## Question

A linear triatomic molecule with the state labels of CaOH has an $A\,{}^2\Pi$ state and a $B\,{}^2\Sigma^+$ state above it. The bending vibration couples the two linearly. How does this coupling produce the Renner parameter $\epsilon$ of the $\Pi$ state, and why does a term $g_K\Lambda l$ appear beside it? What changes for a $\Sigma^-$ state, and when does the linear geometry become unstable?

## Answer

For a $\Sigma^+$ state at energy $\Delta$ above the $\Pi$ state, with linear coupling $L$ and bending quantum $w<\Delta$, the result to order $L^2$ is

$$\epsilon w=-\frac{L^2\Delta}{\Delta^2-w^2},\qquad g_K=\frac{L^2w}{2(\Delta^2-w^2)}=\frac{|\epsilon|w^2}{2\Delta}.$$

The derivation keeps the vibrational energy in the energy denominators. That energy is the source of $g_K$.

### Premises and conventions

1. The electronic space consists of $|x\rangle,|y\rangle$ (the real components of $\Pi$) and $|\Sigma\rangle$, all independent of the nuclear coordinates. Spin-orbit coupling and end-over-end rotation are omitted. The two states have the same spin, which the coupling conserves.
2. Both states have the same harmonic bending Hamiltonian $\tfrac12 w(p_x^2+p_y^2+q_x^2+q_y^2)$, with dimensionless $q_i$ and $[q_i,p_j]=i\delta_{ij}$. All of $w,\Delta,L$ are energies.
3. There is no direct quadratic coupling inside the $\Pi$ state, so $\epsilon$ comes entirely from the $\Sigma$ state.
4. The coupling is weak: for the level $v$ considered, $L\sqrt{v+1}\ll\Delta-w$ and $L^2(v+1)/(\Delta-w)\ll w$.

The Renner parameter is defined by the two bending potentials

$$V_{A'}=\tfrac12w(1+\epsilon)q^2,\qquad V_{A''}=\tfrac12w(1-\epsilon)q^2,$$

where $A'$ is even and $A''$ odd under reflection in the plane of the bent molecule. These labels refer to the orbital part.

### The coupling allowed by symmetry

Rotation about the axis permits two real linear forms between $\Sigma$ and $\Pi$: $q_x|x\rangle+q_y|y\rangle$ and $q_x|y\rangle-q_y|x\rangle$, each multiplied by $\langle\Sigma|$. The reflection $y\to-y$ leaves the first form unchanged and reverses the second. A $\Sigma^+$ state is even under this reflection, so

$$V=L\left(q_x|x\rangle+q_y|y\rangle\right)\langle\Sigma|+\text{h.c.}$$

The unit vector $|A'\rangle=(q_x|x\rangle+q_y|y\rangle)/q$ turns this into $V=Lq\,|A'\rangle\langle\Sigma|+\text{h.c.}$ The component $A''$ is uncoupled.

### Second-order Hamiltonian of one bending level

Write $q_i=(a_i+a_i^\dagger)/\sqrt2$. The first-order effect of $V$ vanishes within $\Pi$, because $V$ changes the electronic state. In second order the system goes from $(\Pi,v)$ to $\Sigma$ and back:

- If the first step creates a quantum, the intermediate state lies $\Delta+w$ above the initial one, and the second step must remove a quantum.
- If the first step removes a quantum, the intermediate state lies $\Delta-w$ above, and the second step must create one.

The matrix element between $|i\rangle$ and $|j\rangle$, still an operator on the vibration, is therefore

$$H^{(2)}_{ij}=-\frac{L^2}{2}\left[\frac{a_ia_j^\dagger}{\Delta+w}+\frac{a_i^\dagger a_j}{\Delta-w}\right].$$

Now let $N_{ij}=a_i^\dagger a_j$, so that $a_ia_j^\dagger=N_{ji}+\delta_{ij}$. Split $N_{ij}$ into

$$S_{ij}=\tfrac12(N_{ij}+N_{ji}),\qquad A_{ij}=\tfrac12(N_{ij}-N_{ji}).$$

Then $N_{ij}=S_{ij}+A_{ij}$ and $N_{ji}=S_{ij}-A_{ij}$. The symmetric part collects the sum of the reciprocal denominators and the antisymmetric part their difference:

$$\frac1{\Delta-w}+\frac1{\Delta+w}=\frac{2\Delta}{\Delta^2-w^2},\qquad
\frac1{\Delta-w}-\frac1{\Delta+w}=\frac{2w}{\Delta^2-w^2}.$$

Hence

$$H^{(2)}_{ij}=-\frac{L^2\Delta}{\Delta^2-w^2}S_{ij}-\frac{L^2w}{\Delta^2-w^2}A_{ij}-\frac{L^2}{2(\Delta+w)}\delta_{ij}.$$

### The symmetric part gives $\epsilon$

The projector on $A'$ has elements $q_iq_j/q^2$. The $\epsilon$-dependent part of the defining potentials is therefore, in the fixed basis,

$$H^{\rm R}_{ij}=\epsilon w\left(q_iq_j-\tfrac12q^2\delta_{ij}\right).$$

Within one level $v$, the product $q_iq_j$ reduces to $\tfrac12(a_ia_j^\dagger+a_i^\dagger a_j)=S_{ij}+\tfrac12\delta_{ij}$, and $q^2$ reduces to $v+1$. This gives

$$H^{\rm R}_{ij}\to\epsilon w\left(S_{ij}-\tfrac12v\,\delta_{ij}\right).$$

The second-order result contains the same traceless operator, since $S_{ij}=(S_{ij}-\tfrac12v\delta_{ij})+\tfrac12v\delta_{ij}$. Comparing coefficients,

$$\epsilon w=-\frac{L^2\Delta}{\Delta^2-w^2}.$$

The remainder, proportional to $v\,\delta_{ij}$, lowers the bending quantum by $|\epsilon|w/2$. The term independent of $v$ shifts all levels equally.

### The antisymmetric part gives $g_K$

The vibrational and electronic angular momenta about the axis, in units of $\hbar$, are

$$l=q_xp_y-q_yp_x=-i(N_{xy}-N_{yx}),\qquad \Lambda=-i\left(|x\rangle\langle y|-|y\rangle\langle x|\right).$$

The first relation gives $A_{xy}=\tfrac{i}{2}l$, and the second gives $|x\rangle\langle y|-|y\rangle\langle x|=i\Lambda$. Since $A_{yx}=-A_{xy}$,

$$\sum_{ij}|i\rangle\langle j|A_{ij}=\left(\tfrac{i}{2}l\right)(i\Lambda)=-\tfrac12\Lambda l.$$

Multiplication by $-L^2w/(\Delta^2-w^2)$ yields $g_K\Lambda l$ with

$$g_K=\frac{L^2w}{2(\Delta^2-w^2)}.$$

Dividing by $|\epsilon|w$ cancels $L^2$ and the denominator, leaving $g_K/(|\epsilon|w)=w/(2\Delta)$, or $g_K=|\epsilon|w^2/(2\Delta)$. In the static limit $w/\Delta\to0$ at fixed $L^2/\Delta$, $|\epsilon|w$ tends to $L^2/\Delta$ and $g_K$ to zero. The term is thus non-adiabatic.

### Check on the level $v=1$

Let $K=\Lambda+l$. Acting with $H^{(2)}$ on the four states of $v=1$ gives these shifts:

| State | Shift |
|---|---|
| $K=0$: $(\lvert x\rangle a_y^\dagger-\lvert y\rangle a_x^\dagger)\lvert0\rangle/\sqrt2$ | $0$ |
| $K=\pm2$ | $-L^2/(\Delta+w)$ |
| $K=0$: $(\lvert x\rangle a_x^\dagger+\lvert y\rangle a_y^\dagger)\lvert0\rangle/\sqrt2$ | $-L^2/(\Delta+w)-L^2/(\Delta-w)$ |

The $K=\pm2$ states lack the $\Delta-w$ term because $\Sigma$ with $v=0$ has $K=0$. Half the splitting of the $K=0$ pair is $L^2\Delta/(\Delta^2-w^2)=|\epsilon|w$. The $K=\pm2$ states have $\Lambda l=1$ and the $K=0$ states have $\Lambda l=-1$, so the $K=\pm2$ energy minus the mean of the $K=0$ pair must equal $2g_K$. The table gives

$$\frac{L^2}{2}\left[\frac1{\Delta-w}-\frac1{\Delta+w}\right]=\frac{L^2w}{\Delta^2-w^2}=2g_K.$$

### A $\Sigma^-$ state, or a $\Sigma$ state below

For $\Sigma^-$ the second symmetry form applies, which amounts to replacing $(a_x,a_y)$ by $(-a_y,a_x)$. This changes $S_{ij}-\tfrac12v\delta_{ij}$ into its negative and leaves $A_{ij}$ unchanged. So **$\epsilon$ reverses sign and $g_K$ does not**: the $A''$ component is now the one pushed down.

If the $\Sigma$ state lies below the $\Pi$ state by more than $w$, the same algebra holds with $\Delta<0$ and with $|\Delta|$ in the weak-coupling conditions. Again $\epsilon$ reverses sign and $g_K$ stays positive. In all these cases $g_K=|\epsilon|w^2/(2|\Delta|)$.

### When the lower state bends

This question concerns the adiabatic potential and needs no weak-coupling assumption. Diagonalising the two coupled electronic states at fixed $q$, with the zero of energy at the linear $\Pi$ state, gives the lower sheet

$$V_-(q)=\tfrac12wq^2+\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+L^2q^2}.$$

Its derivative is

$$V_-'(q)=q\left[w-\frac{L^2}{\sqrt{\Delta^2/4+L^2q^2}}\right].$$

The bracket increases with $q$ from $w-2L^2/|\Delta|$ towards $w$. It has a zero at $q>0$ if and only if

$$\frac{2L^2}{|\Delta|}>w,$$

and the minimum then lies at $q_0^2=L^2/w^2-\Delta^2/(4L^2)$. A lower $\Sigma$ state bends under this condition. If $\Pi$ is lower, its coupled component bends under the same condition.

### Numerical illustration: a model with the CaOH state labels

Take $A\,{}^2\Pi$ and, above it, $B\,{}^2\Sigma^+$, with three assumed parameters, quoted as energies divided by $hc$: $w$ = 350 cm⁻¹, $\Delta$ = 2000 cm⁻¹ and $L$ = 250 cm⁻¹. The results belong to this model and are not measured constants of CaOH.

For $v=1$ the two ratios required to be small are $L\sqrt2/(\Delta-w)$ = 0.214 and $2L^2/[(\Delta-w)w]$ = 0.216. The order-$L^2$ formulas then give:

- $\epsilon w$ = −32.2 cm⁻¹, so $\epsilon$ = −0.0921
- $g_K$ = 2.82 cm⁻¹

The stability quantity $2L^2/\Delta$ is 62.5 cm⁻¹, which is below $w$. The lower sheet of the model therefore has its minimum at the linear geometry, and its $\Pi$ state has a negative Renner parameter and a positive $g_K$.

The energy $V_-(q)$ of the lower sheet is plotted against the bending coordinate for three coupling strengths $L$, with $w$ = 350 cm⁻¹ and $\Delta$ = 2000 cm⁻¹ held fixed. For $L$ = 250 cm⁻¹ and 500 cm⁻¹ the minimum stays at $q=0$, and the stronger coupling only flattens the well. For $L$ = 800 cm⁻¹ the linear geometry is unstable and the minimum lies at $q_0$ = 1.91.

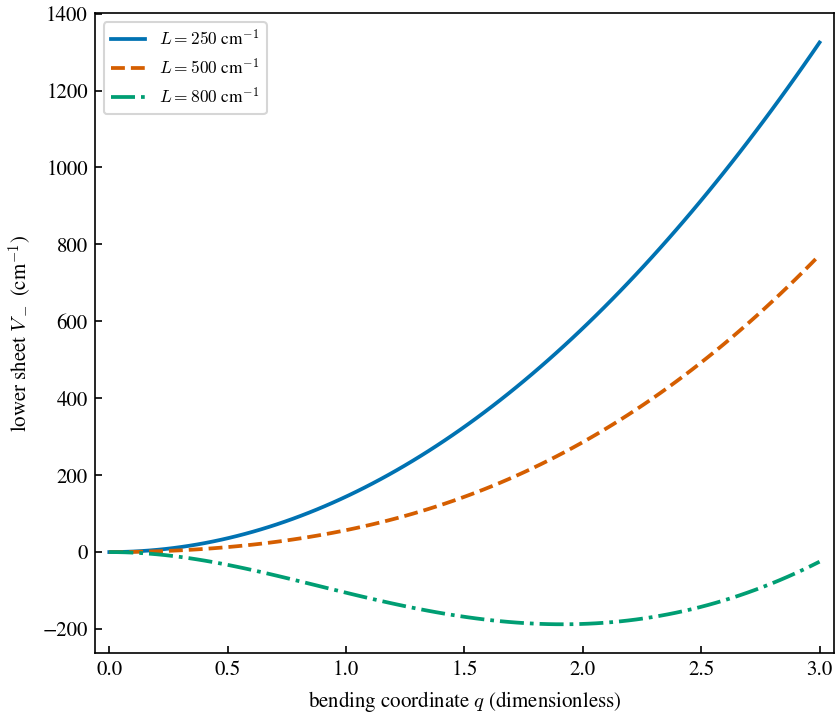

